One-third power law of bias-temperature instability limited by hydrogen dimerisation

STATEMENT

Let N(t) be the number of broken interface bonds per unit area, N₀ the initial number of hydrogen-passivated bonds per unit area, and H the number of free hydrogen atoms per unit volume in a reaction layer of thickness d beside the interface. Bonds break with rate constant k_f and are repassivated with rate constant k_r. Two hydrogen atoms form H₂ with rate constant k₂. If bond breaking is in quasi-equilibrium, few of the bonds are broken, most of the released hydrogen is bound in H₂, and the dissociation of H₂ is slow compared with its formation, then

N(t) = [6 k₂ d K² t]^(1/3), K = k_f N₀/k_r. (1)

If H₂ can dissociate in the layer with rate constant k_d and diffuses with diffusivity D into a half-space, the law (1) precedes a diffusion-limited law N ∝ t^(1/6). The two laws cross at

t× = g² D/(9 k_d² d²), g = Γ(2/3)/Γ(7/6), (2)

where Γ is the gamma function.

PREMISES AND CONVENTIONS

1. The stress is constant, so all rate constants are constant in time. Each broken bond releases one hydrogen atom.

2. Atomic hydrogen stays in the layer and is distributed uniformly there. Repassivation uses atomic hydrogen, not H₂.

3. The product k₂H² counts molecules formed per unit volume and time. Each such event removes two atoms. If k₂ counted atoms removed instead, the 6 in (1) would become 3.

4. H₂ forms and dissociates in the layer alone. It diffuses in the half-space x > 0, which includes the layer 0 < x < d. The interface x = 0 is impermeable to it.

5. At the start there is no H₂. Time is counted from the moment at which the bonds and the free atoms have reached quasi-equilibrium.

The units follow from these definitions: N and N₀ are areal densities, H is a volume density, k_f and k_d are inverse times, and k_r and k₂ are volumes per time. Hence K is an areal density times a volume density.

PROOF OF THE ONE-THIRD LAW

Step 1: quasi-equilibrium of the bonds. The balance of breaking and repassivation is

dN/dt = k_f (N₀ − N) − k_r N H.

Solving for the product N H gives

N H = K [1 − N/N₀ − (dN/dt)/(k_f N₀)].

When both subtracted ratios are small compared with 1, this becomes

H = K/N. (3)

The first ratio is small when few bonds are broken. The second is small when the net rate is a small difference between two large opposing rates, which is the meaning of quasi-equilibrium.

Step 2: balance of hydrogen. Let m be the number of H₂ molecules per unit area, wherever they are in the half-space. Every released atom is either free in the layer or bound in a molecule, so

N = H d + 2m.

With dissociation left out, dm/dt = k₂ d H². Differentiation gives

dN/dt = d · dH/dt + 2 k₂ d H². (4)

Here the isolated factor d is the layer thickness.

Step 3: a closed equation for N. From (3), dH/dt = −(K/N²) dN/dt. Insertion into (4) and multiplication by N² yield

(N² + K d) dN/dt = 2 k₂ d K². (5)

At the start m = 0, so N = H d = K d/N. The initial value is therefore

N_i = √(K d).

Step 4: integration. Integrating (5) from N_i to N and multiplying by 3 gives

N³ + 3 N_i² N − 4 N_i³ = 6 k₂ d K² t. (6)

Write N_p = [6 k₂ d K² t]^(1/3) and e = N_i/N_p. With y = N/N_p, equation (6) reads

y³ + 3e² y − 4e³ = 1.

For small e, insert y = 1 + a e² + b e³. The terms in e² require 3a + 3 = 0, and those in e³ require 3b − 4 = 0. Thus

N = N_p [1 − e² + (4/3)e³ + …]. (7)

As e tends to zero, N/N_p tends to 1, which proves (1). The condition e² ≪ 1 also means that little hydrogen is free: by (3), the free fraction is H d/N = N_i²/N².

The same limit can be read directly from (4). When the free stock H d is neglected, dN/dt = 2 k₂ d H² = 2 k₂ d K²/N². Separation gives N² dN = 2 k₂ d K² dt, and integration from N = 0 gives N³/3 = 2 k₂ d K² t. The cube on the left comes from two powers of N in the squared hydrogen density and one power from the integration.

WHY THE LAW PRECEDES THE ONE-SIXTH LAW

Step 5: the density of H₂. Let M(x,t) be the number of molecules per unit volume. One molecule per unit area, released at depth x′, produces after a time s the density

G = [exp(−(x − x′)²/(4Ds)) + exp(−(x + x′)²/(4Ds))]/√(4πDs).

This function solves the diffusion equation and has zero slope at x = 0, as the impermeable interface requires. Each exponential is at most 1, so

G ≤ 1/√(πDs). (8)

Step 6: dissociation during the early stage. On the law (1), molecules form per unit area at the rate J = (1/2)dN/dt = N/(6t), which is proportional to t^(−2/3). Summing over all release times τ and using (8) gives

M(x,t) ≤ ∫₀ᵗ J(τ)/√(πD(t − τ)) dτ = J(t) √(t/D) Γ(1/3)/Γ(5/6).

The integral follows from the beta function: with τ = ut, it contains ∫₀¹ u^(−2/3)(1 − u)^(−1/2) du = √π Γ(1/3)/Γ(5/6).

The formation rate per unit volume is k₂H² = J/d. The ratio of dissociation to formation, evaluated on the law (1), therefore obeys

k_d M/(k₂H²) ≤ r(t), r(t) = k_d d √(t/D) Γ(1/3)/Γ(5/6). (9)

The reflection formula of the gamma function gives Γ(1/3)Γ(2/3) = 2π/√3 and Γ(7/6)Γ(5/6) = π/3. With (2), the bound becomes

r(t) = (2/√3) √(t/t×). (10)

Treating H₂ formation as irreversible is thus justified for t ≪ t×.

Step 7: the late stage. Suppose now that formation and dissociation nearly balance in the layer:

k₂H² = k_d M. (11)

Suppose also that √(Dt) ≫ d. Then the bound in (8) can be used as the value of G in the layer, except for releases within a recent interval of order d²/D. Their contribution to M is smaller than the whole by a factor of order d/√(Dt).

Neglect the free atoms again, and try N = B t^p. The net release rate of molecules is J = (p B/2) t^(p−1), so the diffusion integral makes M proportional to t^(p−1/2). Equations (3) and (11) make M proportional to t^(−2p). Equality of the exponents gives p = 1/6.

For this exponent J = (B/12)t^(−5/6), and the beta integral gives

M = B Γ(1/6) t^(−1/3)/[12 √D Γ(2/3)].

Equations (3) and (11) require M = (k₂/k_d) K² t^(−1/3)/B². Equating the two expressions and using Γ(1/6) = 6Γ(7/6) gives B³ = 2g (k₂/k_d) K² √D. Hence

N(t) = [2g (k₂/k_d) K² √(Dt)]^(1/3). (12)

Step 8: consistency and crossing. Per unit volume, the net formation rate is (dN/dt)/(2d), while the gross rate is k₂K²/N². On the law (12), dN/dt = N/(6t), and the ratio of net to gross formation is

N³/(12 k₂ d K² t) = g √D/(6 k_d d √t) = (1/2) √(t×/t).

It is small for t ≫ t×, as (11) requires. Setting the cubes of (1) and (12) equal gives 3 k_d d √t = g √D, whose square is (2). Since (10) supports (1) for t ≪ t× and the last ratio supports (12) for t ≫ t×, the one-third law comes first. Strictly irreversible formation, k_d = 0, sends t× to infinity; the transition requires dissociation.

CONSEQUENCES FOR LIFETIME PROJECTION

Let failure be defined by N = N_f. As long as (1) holds, the lifetime is

t_f = N_f³/(6 k₂ d K²).

A measured pair (t₁, N₁) on this law projects to t_f = t₁(N_f/N₁)³. Doubling the permitted number of broken bonds multiplies the lifetime by 8. On the law (12) the exponent 3 is replaced by 6, and the same doubling multiplies the lifetime by 64.

If k_f, k_r and k₂ follow Arrhenius laws with activation energies E_f, E_r and E₂, and N₀ and d do not depend on temperature, then (1) gives N at fixed time the apparent activation energy

E_N = (E₂ + 2E_f − 2E_r)/3.

The lifetime at fixed N_f then varies as exp(3E_N/(k_B T)), where k_B is Boltzmann's constant and T the temperature.

NUMERICAL ILLUSTRATION: MODEL HfO₂ STACK

Consider a model HfO₂ gate stack with a reaction layer of d = 0.5 nm beside the channel interface, stressed for t = 1000 s. The following parameters are assumed:

N₀ = 10¹³ cm⁻²
k_f = 1 s⁻¹
k_r = 5 × 10⁻¹⁴ cm³/s
k₂ = 2 × 10⁻¹⁷ cm³/s
k_d = 3 × 10⁻⁵ s⁻¹
D = 10⁻¹⁷ cm²/s

The stack and its gate are represented by one half-space with this assumed D.

The equilibrium parameter is K = k_f N₀/k_r = 2.00 × 10²⁶ cm⁻⁵. The one-third law (1) then gives

N = [6 k₂ d K² t]^(1/3) = 6.21 × 10¹⁰ cm⁻².

Equation (6), which retains the free hydrogen, gives N = 6.20 × 10¹⁰ cm⁻².

The premises are checked with four ratios, evaluated on the law (1):

Broken fraction: N/N₀ = 0.0062
Net to forward bond-breaking rate: N/(3 k_f N₀ t) = 2.1 × 10⁻⁶
Free-hydrogen parameter: e² = K d/N² = 0.0026
Bound on H₂ dissociation relative to formation: r = 0.036

All four lie below 1/20. The crossing time (2) is t× = 1.05 × 10⁶ s, later than the chosen stress time. At t×, the law (1) extrapolates to N/N₀ = 0.063, and √(Dt×)/d = 65. The model stack at t = 1000 s is therefore in the dimerisation-limited regime, with N = 6.21 × 10¹⁰ cm⁻² growing as t^(1/3).

When does the one-third law give way to the one-sixth law in this model stack? The figure shows the laws (1) and (12) against time, each also drawn outside its range of validity, with d = 0.5 nm and the assumed parameters above held fixed. The lines cross at t× = 1.05 × 10⁶ s, and the lower line is the law that applies well away from the crossing: (1) for t ≪ t× and (12) for t ≫ t×.

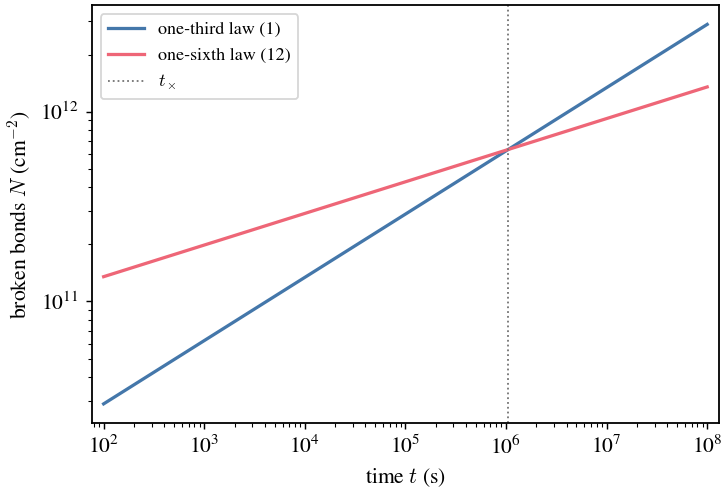

